# Three-state intersections: dropping the assumption of a real Hamiltonian

## Model and conventions

In the Born–Oppenheimer separation the electronic levels are the eigenvalues of a Hamiltonian that depends on the nuclear geometry. A set of geometries on which levels coincide is a *seam*. Its *codimension* is the number of independent conditions that a geometry must meet to lie on it. A three-state seam has codimension 5 if the Hamiltonian matrix is real, an assumption that, for an odd number of electrons, leaves out spin–orbit coupling.

The system is a model of a process-plasma species with eight atoms and an odd number of electrons, as in the formulas Si₂H₆⁺ (disilane cation) and C₃H₅ (allyl radical). A nonlinear geometry has $N_{\rm int}=3\cdot 8-6=18$ internal coordinates. The premises are:

1. Three excited spin doublets are kept, and all other states are left out. They are written in an orthonormal basis of three real spatial states, each with two spin states.
2. There is no magnetic field, and no point-group symmetry is imposed.
3. At each geometry the mean of the three energies is the zero of energy. Levels are numbered upward, $E_1\le E_2\le E_3$.
4. The spin-free Hamiltonian $h$, a traceless $3\times3$ matrix, vanishes at a reference geometry and is linear in the displacements from it.

Below, $I_n$ is the $n\times n$ identity, $\mathrm{tr}$ is the trace over the three spatial states, and $\mathrm{Tr}$ is the trace over all six states.

## Where the assumption enters

### Counting conditions

An $n\times n$ Hermitian matrix has $n$ equal eigenvalues when it is a multiple of the identity. Equal diagonal entries require $n-1$ conditions. Each of the $n(n-1)/2$ entries above the diagonal must also vanish. If such an entry has $\beta$ real components, the codimension is

$$C=n-1+\beta\,\frac{n(n-1)}{2}. \tag{1}$$

The assumption of a real matrix enters here as $\beta=1$. A general complex Hermitian matrix has $\beta=2$. An odd-electron system with spin–orbit coupling has $\beta=4$, as derived below; in this Kramers case $n$ counts pairs of states.

Where the conditions have a solution and their gradients are independent, the implicit function theorem gives a seam of dimension $N_{\rm int}-C$. For 18 coordinates:

| Case | $C$ | $C$ for $n=2$ | $C$ for $n=3$ | Two-state seam dimension | Three-state seam dimension |
|---|---|---|---|---|---|
| Real | $(n-1)(n+2)/2$ | 2 | 5 | 16 | 13 |
| Complex | $n^2-1$ | 3 | 8 | 15 | 10 |
| Kramers | $(n-1)(2n+1)$ | 5 | 14 | 13 | 4 |

### The branching space and its two cones

The five displacements $X_j$ that lift the real three-state degeneracy span the *branching space*. With an assumed slope $\kappa$, common to all five directions,

$$h=\kappa\sum_{j=1}^{5}X_jB_j,\qquad \mathrm{tr}(B_iB_j)=\delta_{ij},$$

where the $B_j$ are real, symmetric and traceless. The distance $\rho$ from the origin of this space obeys $\mathrm{tr}\,h^2=\kappa^2\rho^2$.

If two eigenvalues of $h$ coincide, the third has a real unit eigenvector $\mathbf m$, and $h$ is a multiple of the identity in the plane perpendicular to it. Zero trace then requires

$$h=s\left(\mathbf m\mathbf m^{T}-\tfrac13 I_3\right),\qquad |s|=\sqrt{\tfrac32}\,\kappa\rho . \tag{2}$$

The eigenvalues are $-s/3$, $-s/3$ and $2s/3$, so the third level lies a distance $|s|$ from the pair. For $s>0$ levels 1 and 2 are degenerate, and for $s<0$ levels 2 and 3 are.

The vectors $\mathbf m$ and $-\mathbf m$ give the same matrix. The directions therefore form the real projective plane $\mathbb{RP}^2$, a sphere with opposite points identified. Two angles and the magnitude $|s|$ make each sign of $s$ a three-dimensional cone over $\mathbb{RP}^2$. The map $h\to-h$ exchanges the cones, so they are opposite, and they meet at the three-state point.

## The Hamiltonian with spin–orbit coupling

Any Hermitian matrix on the six states is a sum of Hermitian spatial matrices multiplied by $I_2$ or by a Pauli spin matrix $\sigma_k$. Time reversal acts as $i\sigma_2$ times complex conjugation. It reverses every $\sigma_k$ and conjugates the spatial factor.

Without a magnetic field the Hamiltonian is invariant under time reversal. The factor of $I_2$ must then be real and symmetric, and the factor of each $\sigma_k$ imaginary and antisymmetric. The matrices $(L_a)_{bc}=-i\epsilon_{abc}$, with $\epsilon_{abc}$ the Levi-Civita symbol, are a basis for the latter kind:

$$H=h\otimes I_2+\sum_{a,k=1}^{3}A_{ak}\,L_a\otimes\sigma_k .$$

Each pair of spatial states is now coupled by one real number from $h$ and three from the real matrix $A$, which gives $\beta=4$. The nine entries of $A$ and the five of $h$ make up the codimension 14. Time reversal squares to $-1$, so by Kramers' theorem each level $E_i$ holds two states.

As a fifth premise, $A$ is taken to be independent of geometry and to have a nonzero determinant. The $L_a$ rotate as a vector under rotations of the spatial basis, and the $\sigma_k$ do so under rotations of the spin axes. By the singular value decomposition, these two rotations bring $A$ to diagonal form:

$$H=h\otimes I_2+\sum_{k=1}^{3}\lambda_k\,L_k\otimes\sigma_k . \tag{3}$$

The three $\lambda_k$ are real and nonzero, and they may carry signs. Three combinations of them are defined as

$$\Lambda^2=\sum_k\lambda_k^2,\qquad D=\lambda_1\lambda_2\lambda_3,\qquad g^2=\sum_k\lambda_k^2m_k^2 ,$$

with $\Lambda$ and $g$ positive.

## First correction: a gap along both cones

Take a point on a cone with $|s|\gg\Lambda$. Choose real orthonormal vectors $\mathbf u$ and $\mathbf w$ for the degenerate pair, with $\mathbf u\times\mathbf w=\mathbf m$. Then

$$\mathbf u^TL_k\mathbf w=-i(\mathbf u\times\mathbf w)_k=-i\,m_k ,$$

and the diagonal elements vanish by antisymmetry. Within the pair, $L_k$ acts as $m_k\tau_2$, where $\tau_1,\tau_2,\tau_3$ are Pauli matrices in the basis $\mathbf u,\mathbf w$.

The two displacements $x$ and $y$ that lead off the cone add to $h$ the term

$$\frac{\kappa}{\sqrt2}\left[x\,(\mathbf u\mathbf u^T-\mathbf w\mathbf w^T)+y\,(\mathbf u\mathbf w^T+\mathbf w\mathbf u^T)\right].$$

For $\kappa|x|,\kappa|y|\ll|s|$, first-order degenerate perturbation theory gives the pair Hamiltonian, measured from $-s/3$:

$$H_{\rm pair}=\frac{\kappa}{\sqrt2}\,(x\,\tau_3+y\,\tau_1)\otimes I_2+\tau_2\otimes(\mathbf b\cdot\boldsymbol\sigma),\qquad b_k=\lambda_km_k . \tag{4}$$

The three terms anticommute, and $(\mathbf b\cdot\boldsymbol\sigma)^2=g^2I_2$. The square of $H_{\rm pair}$ is therefore a multiple of the identity, and the two levels are separated by

$$\Delta=\sqrt{2\kappa^2(x^2+y^2)+4g^2}. \tag{5}$$

Closing this gap takes five conditions, on $x$, $y$ and the three components of $\mathbf b$, in agreement with Eq. (1).

**On the former seam, $x=y=0$, the first correction is a gap $\Delta=2g$.** It depends on the direction $\mathbf m$ but not on the distance from the three-state point. Since $g^2$ is a weighted mean of the $\lambda_k^2$, the gap lies between twice the smallest and twice the largest $|\lambda_k|$. It opens in every direction on both cones.

The two terms under the root in Eq. (5) are equal at a distance

$$x_0=\frac{\sqrt2\,g}{\kappa} \tag{6}$$

from the cone. This is the width over which the sharp crossing is rounded.

## Beyond first order

### A cubic for the three levels

The Pauli matrices are traceless, and the other traces needed are $\mathrm{tr}(L_aL_b)=2\delta_{ab}$, $\mathrm{tr}(hL_k^2)=-h_{kk}$ and $\mathrm{tr}(L_aL_bL_c)=i\epsilon_{abc}$. The spin trace of $\sigma_a\sigma_b\sigma_c$ is $2i\epsilon_{abc}$. Each level occurs twice in the six-state trace, so

$$\sum_iE_i^2=\tfrac12\mathrm{Tr}\,H^2=\mathrm{tr}\,h^2+2\Lambda^2, \tag{7}$$

$$\sum_iE_i^3=\tfrac12\mathrm{Tr}\,H^3=\mathrm{tr}\,h^3-3\sum_k\lambda_k^2h_{kk}-6D .$$

Three numbers with zero sum are the roots of $E^3-\tfrac12E\sum_iE_i^2-\tfrac13\sum_iE_i^3$. The terms free of $\lambda_k$ combine into $\det(EI_3-h)$. The levels of Eq. (3) are thus the roots of

$$P(E)=\det(EI_3-h)-\sum_k\lambda_k^2\,(E-h_{kk})+2D , \tag{8}$$

for any strength of the coupling.

### The two cones become unequal

Insert Eq. (2) and write $\varepsilon=E+s/3$. The equation $P=0$ becomes

$$\varepsilon^2(\varepsilon-s)-\Lambda^2\varepsilon+sg^2+2D=0,$$

or

$$\varepsilon^2=g^2+\frac{\varepsilon^3-\Lambda^2\varepsilon+2D}{s}.$$

Putting $\varepsilon=\pm g$ on the right and expanding the square root gives

$$\varepsilon_\pm=\pm g+\frac{g^2-\Lambda^2}{2s}\pm\frac{D}{gs}+O(s^{-2}).$$

The common shift cancels in the difference:

$$\Delta=2g+\frac{2D}{gs}+O(s^{-2}). \tag{9}$$

The second term changes sign with $s$. For $D>0$ it widens the gap on the 1/2 cone and narrows it on the 2/3 cone.

### The three-state point disappears

Let $W=E_3-E_1$. The squares of the three level differences add up to $3\sum_iE_i^2$. The two adjacent differences are non-negative and add up to $W$, so their squares add up to at most $W^2$. With Eq. (7), $2W^2\ge3\sum_iE_i^2\ge6\Lambda^2$, and hence

$$W\ge\sqrt3\,\Lambda \tag{10}$$

at every geometry. The three-state seam in the Kramers row of the table requires all nine entries of $A$ to vanish, which the fifth premise excludes.

### One two-state point survives

Suppose two levels coincide at an energy $E$. Two factors of $P=\prod_i(E-E_i)$ then vanish. By Weyl's inequality a level moves by no more than the norm of a perturbation, so $P$ has no first-order change when $E$ or $h$ is varied.

These variations cover all six entries of the symmetric matrix $M=EI_3-h$. In terms of it,

$$P=\det M-\sum_k\lambda_k^2M_{kk}+2D .$$

The derivative of a determinant is given by the adjugate, the transposed matrix of cofactors. A vanishing first-order change therefore means

$$\mathrm{adj}\,M=\mathrm{diag}(\lambda_1^2,\lambda_2^2,\lambda_3^2).$$

Taking determinants gives $(\det M)^2=D^2\neq0$. Thus $M$ is invertible and equals $\det M\cdot\mathrm{diag}(\lambda_k^{-2})$. Then $P=-2\det M+2D$, and $P=0$ fixes $\det M=D$. Since $\mathrm{tr}\,M=3E$, the solution is

$$E_*=\frac D3\sum_k\frac1{\lambda_k^2},\qquad h_*=\mathrm{diag}\!\left(E_*-\frac{D}{\lambda_k^2}\right). \tag{11}$$

At this point both $P$ and $\partial P/\partial E$ vanish, so $E_*$ is indeed a double root. The third level is $-2E_*$. The degenerate pair is 2/3 for $D>0$ and 1/2 for $D<0$.

The two three-dimensional cones are thus replaced by a single point of the branching space. The remaining 13 coordinates do not enter $H$. They extend this point into a seam with the dimension that the Kramers count gives for two levels.

## Size of the correction in the eight-atom model

The assumed parameters are a slope $\kappa$ of 2 eV/Å and couplings $\lambda_1$, $\lambda_2$, $\lambda_3$ of 2, 4 and 6 meV. All values below belong to this model. They give $D>0$ and a $\Lambda$ of 7.48 meV.

**Along the cones.** The expansion parameter is $\Lambda/|s|=\rho_c/\rho$, where $\rho_c=\sqrt{2/3}\,\Lambda/\kappa$ is 0.00306 Å. At a distance $\rho$ of 0.1 Å, the third level lies 245 meV from the pair and the parameter is 0.0306. The table compares the two terms of Eq. (9) with the gaps from diagonalising Eq. (3) at that distance. Energies are in meV.

| Direction $\mathbf m$ | $2g$ | $2D/(g\lvert s\rvert)$ | Gap on 1/2 cone | Gap on 2/3 cone |
|---|---|---|---|---|
| $(1,0,0)$ | 4.000 | 0.196 | 4.195 | 3.803 |
| $(0,1,0)$ | 8.000 | 0.098 | 8.096 | 7.900 |
| $(0,0,1)$ | 12.000 | 0.065 | 12.063 | 11.933 |
| $(1,1,1)/\sqrt3$ | 8.641 | 0.091 | 8.730 | 8.548 |

Equation (9) reproduces all eight gaps to within one part in a thousand. The first-order gap is between 1.6% and 4.9% of the distance to the third level. The rounding width $x_0$ runs from 0.00141 Å to 0.00424 Å.

**Near the origin.** At $h=0$, Eq. (8) reduces to $E^3-\Lambda^2E+2D=0$. The former triple level splits into levels at −8.23, 1.82 and 6.40 meV. Their spread is 14.6 meV, against the lower bound of 13.0 meV from Eq. (10). The surviving 2/3 degeneracy lies 0.00406 Å from the origin, at an energy $E_*$ of 5.44 meV.

The energies of the three levels, the roots of Eq. (8), are plotted against $s$ for $\mathbf m=(1,1,1)/\sqrt3$ and couplings of 2, 4 and 6 meV, together with the spin-free levels that meet at $s=0$. Spin–orbit coupling removes this meeting point and splits the degenerate pair, levels 2 and 3 for $s<0$ and levels 1 and 2 for $s>0$, by a gap that tends to $2g$, here 8.64 meV, far out on either cone. The surviving degeneracy lies off this line, so no two levels touch.

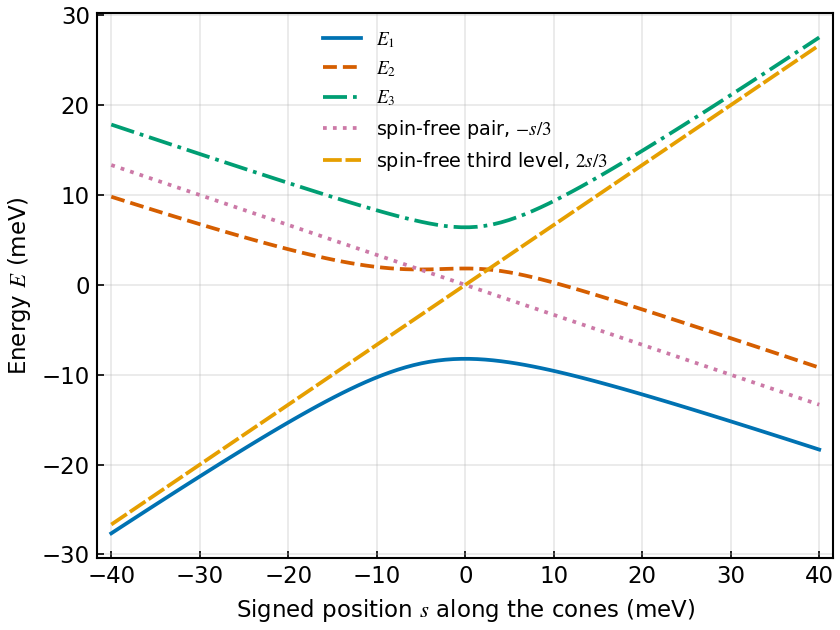

**For nuclei crossing a cone.** Let the nuclei move classically along $x=vt$, $y=0$, with Eq. (4) taken to hold over the whole passage. The operator $\mathbf b\cdot\boldsymbol\sigma$ commutes with $H_{\rm pair}$. The problem therefore splits into two two-level problems, each with a coupling of magnitude $g$ and an uncoupled level difference that changes at the rate $\sqrt2\,\kappa v$. The Landau–Zener formula gives the probability of staying on the same energy-ordered level:

$$p=1-\exp\!\left(-\frac{\sqrt2\,\pi g^2}{\hbar\kappa v}\right). \tag{12}$$

With a real Hamiltonian, $g=0$ and $p=0$: the system passes from the upper level of the pair to the lower one with certainty. At an assumed speed of 1000 m/s, spin–orbit coupling raises $p$ to between 0.13% and 1.2%, depending on $\mathbf m$. In this model the degeneracy along the cones is lost, yet at this speed the passage along $x=vt$, $y=0$ still changes level with a probability above 98%.